Hierarchical reference theory of fluids

A classical fluid of N particles in a volume V has density ρ = N/V, and β = 1/(k_B T). Its pair potential is split as v(r) = v_R(r) + w(r). The repulsion v_R defines a reference fluid, labelled R, whose properties are taken as known. The attraction w is continuous and has a finite second moment. It enters through the transform

φ(k) = −β ∫ d³r w(r) exp(−ik·r),

which is taken to be integrable, with φ(0) > 0.

The Q-system is the fluid in which the components of φ with k > Q are switched on and those with k < Q are absent. Its Helmholtz free energy F_Q is written as a_Q = −βF_Q/V. With ρ_k = Σ_j exp(−ik·r_j), its direct correlation function is defined for k ≠ 0 by

c_Q(k) = −V/⟨|ρ_k|²⟩ = −1/(ρS(k)),

where S is the structure factor. This convention includes the ideal-gas term −1/ρ, so the compressibility sum rule reads c_Q(k→0) = ∂²a_Q/∂ρ². The Q-system is assumed homogeneous, with finite density cumulants per unit volume, and V → ∞ is taken before any other limit. Primes on free energies denote derivatives with respect to ρ at fixed T.

Problem 1. One shell of wave vectors

Find the changes of a_Q and c_Q when the shell Q − dQ < k < Q is switched on.

Solution. The attraction adds V⁻¹ Σ_k φ(k)(|ρ_k|² − N)/2 to the exponent of the Boltzmann weight, where subtracting N removes the interaction of each particle with itself. Switching on the shell multiplies the partition function by the Q-system average of the exponential of this sum, restricted to the shell.

Expand the logarithm of that average in cumulants of the ρ_k. Terms built from second cumulants alone form rings with one free wave vector in the shell, and are of order dQ. A term containing a higher cumulant has at least two free wave vectors in the shell, and is of order dQ² or smaller. To first order in dQ the shell modes are therefore Gaussian.

Since ρ_(−k) is the complex conjugate of ρ_k, the independent variables belong to pairs (k, −k), and the shell holds VQ²dQ/(4π²) pairs. For each pair, q = |ρ_k|²/V is exponentially distributed with mean s = −1/c_Q(Q⁻), where Q⁻ denotes the side of the cutoff not yet switched on. With φ = φ(Q) and φs < 1,

∫₀^∞ (dq/s) exp(−q/s + φq) = 1/(1 − φs).

Each pair also carries a factor exp(−ρφ) from the subtracted term. Adding the logarithms gives

−da_Q/dQ = −(Q²/(4π²)) [ln(1 − φs) + ρφ].   (1)

The reweighted distribution of q is again exponential, with 1/s replaced by 1/s − φ. The direct correlation function thus jumps at the cutoff:

c_Q(Q⁺) = c_Q(Q⁻) + φ(Q).   (2)

Problem 2. The flow equation

Include the missing components at mean-field level by defining

A_Q = a_Q + ρ²φ(0)/2 − (ρ/(4π²)) ∫₀^Q k²φ(k) dk,   (3)

together with C_Q(k) = c_Q(k) + φ(k) for k < Q and C_Q(k) = c_Q(k) for k > Q. Find the flow of A_Q, its sum rule and its two limits.

Solution. By (2), C_Q is continuous at k = Q, and s = −1/[C_Q(Q) − φ(Q)]. Hence

1 − φs = C_Q(Q)/[C_Q(Q) − φ(Q)],

and the condition φs < 1 becomes C_Q(Q) < 0. The derivative of the integral in (3) cancels the term ρφ in (1). What remains is the flow equation of hierarchical reference theory:

−dA_Q/dQ = (Q²/(4π²)) ln[1 − φ(Q)/C_Q(Q)].   (4)

Differentiating (3) twice with respect to ρ adds φ(0) to a_Q″, and the same amount is added to c_Q(0). The sum rule keeps its form:

C_Q(0) = A_Q″.   (5)

As Q → ∞ the Q-system becomes the reference fluid, and Fourier inversion of the integral in (3) gives

A_∞ = a_R + ρ²φ(0)/2 + ρβw(0)/2.   (6)

This is the mean-field free energy, apart from a term linear in ρ that shifts the chemical potential by a constant. As Q → 0 the integral in (3) vanishes, and ρ²φ(0)/2 supplies the k = 0 component that every Q-system lacks. Thus A_0 = −βF/V is the free energy of the full fluid, and (4) leads from mean-field theory to it.

Problem 3. An Ornstein–Zernike closure

Equation (4) needs the pair function C_Q. Close it by assuming that C_Q(k) is c_R(k) plus a multiple of φ(k), and find the form of C_Q at small k.

Solution. The sum rule (5) fixes the multiple:

C_Q(k) = c_R(k) + [A_Q″ − c_R(0)] φ(k)/φ(0).   (7)

With (7), equation (4) is a partial differential equation for A_Q(ρ), of first order in Q and second order in ρ, with initial condition (6).

Write c_R(k) = c_R(0) + c₂k² + … and φ(k) = φ(0)(1 − ℓ²k² + …). Expanding the plane wave gives ℓ² = ∫r⁴w dr/(6∫r²w dr). In terms of f = −A_Q, equation (7) takes the Ornstein–Zernike form

−C_Q(k) = f″ + bk² + …,

where the omitted terms vanish faster than k². At a state with f″ = 0 the coefficient is

b = −c_R(0)ℓ² − c₂.   (8)

From here on b denotes this value at the critical density ρ_c, and it is assumed positive.

Problem 4. The critical limit

Reduce (4) and (7) for Q → 0 near the critical point, where f″ is of order bQ² and ρ − ρ_c is of order Q^(1/2).

Solution. In this limit C_Q(Q) tends to zero while φ(Q) tends to φ(0). The logarithm in (4) becomes

ln[φ(0)/(bQ²)] − ln[1 + f″/(bQ²)].

The first term does not depend on density and can be absorbed in f without changing f″. The same holds for a term of f linear in ρ. The rest obeys

−Q ∂f/∂Q = (Q³/(4π²)) ln[1 + f″/(bQ²)].

With an arbitrary fixed wave number Q₀, introduce

t = ln(Q₀/Q),   x = (4π²b/Q)^(1/2) (ρ − ρ_c),   f = Q³u(x, t)/(4π²).   (9)

Then f″/(bQ²) = u_xx, where subscripts x denote derivatives. At fixed ρ the variable x grows as exp(t/2), so

−Q ∂f/∂Q = (Q³/(4π²)) (∂u/∂t − 3u + x u_x/2).

Equating the two expressions gives

∂u/∂t = 3u − x u_x/2 + ln(1 + u_xx).   (10)

This is the sharp-cutoff local potential approximation (LPA) for one scalar field in three dimensions, with ρ − ρ_c as the field. Neither v_R nor w appears in it.

Problem 5. Exponents from the fixed point

Assume that at the critical point u tends to a smooth, non-zero fixed point of (10), even in x, for which 1 + u_xx is positive and grows as a power of x. Assume also that a change of temperature at ρ_c excites a single growing mode, proportional to exp(λt). Find the exponents η, δ, ν and γ.

Solution. The exponent η is defined by S(k) ∝ k^(η−2) at the critical point. There f″ = 0 at Q = 0, so Problem 3 gives S(k) = 1/(ρ_c bk²) at small k. The closure therefore imposes η = 0.

For the even solutions put y = x²/2 and p = ∂u/∂y, and let primes on p and M denote y derivatives. Then x u_x = 2yp and u_xx = p + 2yp′. Differentiating (10) with respect to y gives

∂p/∂t = W + M′/M,   W = 2p − yp′,   M = 1 + p + 2yp′.   (11)

At the fixed point this can be written as

(p/y²)′ = M′/(y³M).   (12)

For M growing as a power, the right side falls as y⁻⁴. Hence p/y² tends to a constant K, which Problem 6 finds to be positive, and u approaches Ky³/3 = Kx⁶/24.

Letting Q → 0 at fixed ρ sends x to infinity. The powers of Q in (9) then cancel, leaving f = (2π⁴/3)Kb³(ρ − ρ_c)⁶. Since f′ = β(μ − μ_c), with μ the chemical potential, the critical isotherm for ρ → ρ_c is

β(μ − μ_c) = 4π⁴Kb³ (ρ − ρ_c)⁵.   (13)

Its exponent is δ = 5.

For small τ = (T − T_c)/T_c > 0 at ρ_c, the departure from the fixed point depends on the combination τQ^(−λ). Thus f″ equals bQ² times a function of τQ^(−λ), and a finite non-zero limit at Q = 0 requires f″ ∝ τ^(2/λ). The correlation length of the Ornstein–Zernike form is ξ = (b/f″)^(1/2), and the isothermal compressibility is β/(ρ²f″). Writing these as proportional to τ^(−ν) and τ^(−γ) gives

ν = 1/λ,   γ = 2ν.

Problem 6. The numbers λ and K

Solve (11) by a polynomial expansion about y = 2.

Solution. Put p = Σ p_n (y − 2)ⁿ with n from 0 to m, and set all higher coefficients to zero. The expansion coefficients of W and M are

W_n = (2 − n)p_n − 2(n + 1)p_(n+1),
M_n = δ_(n0) + (2n + 1)p_n + 4(n + 1)p_(n+1),

where δ_(n0) is the Kronecker symbol. Multiply (11) by M and compare powers of y − 2 up to the mth:

Σ_j M_(n−j) dp_j/dt = G_n,   G_n = Σ_j W_j M_(n−j) + (n + 1)M_(n+1),   (14)

with j running from 0 to n. A fixed point solves the m + 1 quadratic equations G_n = 0. Besides p = 0, Newton's method finds a solution that persists through the orders m = 4, 6 and 8. For m = 8 it begins with

p₀ = 0.0491,   p₁ = 0.359,   p₂ = 0.0579.

Linearise (14) about this solution. Define the matrices J_(nj) = ∂G_n/∂p_j and B_(nj) = M_(n−j), the latter being zero for j > n. A mode proportional to exp(λt) requires det(J − λB) = 0. The growing mode has

m = 4:   λ = 1.453,   ν = 0.6880
m = 6:   λ = 1.450,   ν = 0.6896
m = 8:   λ = 1.450,   ν = 0.6895

The last two values of ν agree within 1%. We adopt the result for m = 8, which gives γ = 1.38.

To find K, integrate (12) from a matching point Y to infinity. Take p(Y) from the polynomial with m = 8, and beyond Y use the approximation M = 1 + 5y²K, which follows from p = Ky². The integrand is then 10·K/[y²(1 + 5y²K)], and

K = p(Y)/Y² + 10·K [1/Y − √(5·K) arctan(1/(Y√(5·K)))].   (15)

The root is K = 0.0729 for Y = 4 and K = 0.0728 for Y = 5. These agree within 1%, and we adopt the second.

Problem 7. A Lennard-Jones model of methane

Represent the molecules by spheres with v(r) = 4ε[(σ/r)¹² − (σ/r)⁶] and the assumed parameters ε/k_B = 150 K and σ = 0.37 nm. Split the potential at its minimum r_m = 2^(1/6)σ, so that w = −ε for r < r_m and w = v beyond. Assume that the remaining repulsion acts as hard spheres of diameter σ, described by the Percus–Yevick solution. With the packing fraction θ = πρσ³/6, c_R(k) is then −1/ρ plus the transform of a function that vanishes for r > σ and inside the core equals

−[α₁ + α₂ r/σ + α₃ (r/σ)³],

α₁ = (1 + 2θ)²/(1 − θ)⁴,   α₂ = −6θ(1 + θ/2)²/(1 − θ)⁴,   α₃ = θα₁/2.

The reference free energy is defined by a_R″ = c_R(0). All results below belong to this model.

(a) Find the critical point and critical isotherm of the initial condition (6).
(b) Assuming that the flow leaves the critical density unchanged, find the critical behaviour at Q = 0 and compare it with (a).

Solution. (a) Integrating separately inside and outside r_m gives

∫r²w dr = −(8/9)εr_m³,   ∫r⁴w dr = −(72/35)εr_m⁵.

Therefore φ(0) = (32π/9)βεr_m³ and ℓ² = (27/70)r_m², so that ℓ = 0.258 nm. The corresponding moments of the hard-sphere function give

c_R(0) = −α₁/ρ,   c₂ = (2π/3)σ⁵(α₁/5 + α₂/6 + α₃/8).

The initial condition has f″ = α₁/ρ − φ(0). Because φ(0) ∝ 1/T, the highest temperature at which f″ vanishes belongs to the minimum of α₁/θ. Setting the logarithmic derivative to zero,

4/(1 + 2θ) + 4/(1 − θ) − 1/θ = 0,

gives 6θ² + 7θ − 1 = 0, whose positive root is θ₀ = 0.129. The mean-field critical point is thus

ρ₀ = 4.85 nm⁻³,   T₀ = (32π/9)εr_m³ρ₀/(k_B α₁) = 212 K.

At this point f″ and f‴ vanish. With Δ = (ρ − ρ₀)/ρ₀, the isotherm begins as β(μ − μ_c) = D₀Δ³, where D₀ is ρ₀³/6 times the fourth derivative of f:

D₀ = (α₁/6) [1 − 8θ₀²/(1 + 2θ₀)² + 4θ₀²/(1 − θ₀)²] = 0.459.

Along ρ = ρ₀, f″ = (α₁/ρ₀)(T − T₀)/T vanishes linearly as T → T₀, so the mean-field exponents are δ = 3, γ = 1 and ν = 1/2.

(b) For hard spheres, neither c_R nor ℓ depends on temperature, so (8) determines b without a value of T_c. At ρ_c = ρ₀,

b = α₁ℓ²/ρ₀ − c₂ = 0.0330 nm⁵,

which is positive, as Problem 3 required. A critical density higher by 20% would give b = 0.0332 nm⁵. With ρ_c = ρ₀, the critical structure factor at small k is

S(k) = (k₁/k)²,   k₁ = (ρ₀b)^(−1/2) = 2.50 nm⁻¹.

Equation (13) gives the critical isotherm. The Gibbs–Duhem relation dP = ρ dμ converts it to the pressure P, to leading order in Δ:

(P − P_c)/(ρ₀k_B T_c) = β(μ − μ_c) = DΔ⁵,   D = 4π⁴Kb³ρ₀⁵ = 2.74.

The two power laws DΔ⁵ and D₀Δ³ are equal at |Δ| = (D₀/D)^(1/2) = 0.41. As Δ → 0 the isotherm produced by the flow is the flatter one; at Δ = 0.1 the ratio of the two leading laws is 0.060.

The chemical potential difference β(μ − μ_c) is plotted against Δ on logarithmic axes for the two leading laws, each at its own critical temperature, with ρ_c = ρ₀, D₀ = 0.459 and D = 2.74. The slopes of the lines are the exponents δ = 3 and δ = 5, so below the crossing at Δ = 0.41 the result of the flow falls ever further beneath the mean-field one. Both laws are limits for small Δ, and their continuation to the crossing serves only to compare them.

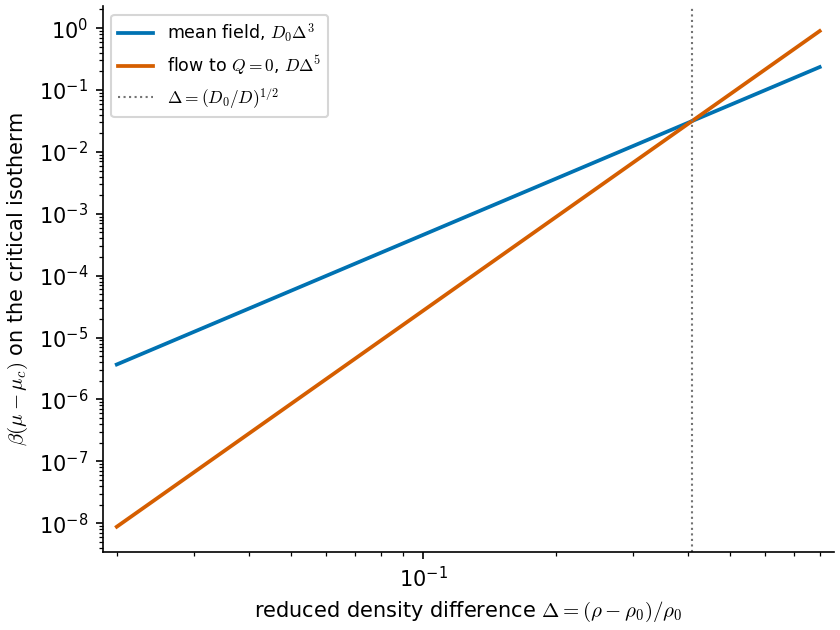

On the critical isochore, in the limit of small τ, a tenfold reduction of τ multiplies the correlation length by 10^ν = 4.89 and the compressibility by 10^γ = 23.9. The initial condition (6) gives the factors 3.16 and 10. Within the closure (7), switching on the attraction shell by shell thus changes the model's exponents from δ = 3 and ν = 1/2 to δ = 5 and ν = 0.689, with η = 0.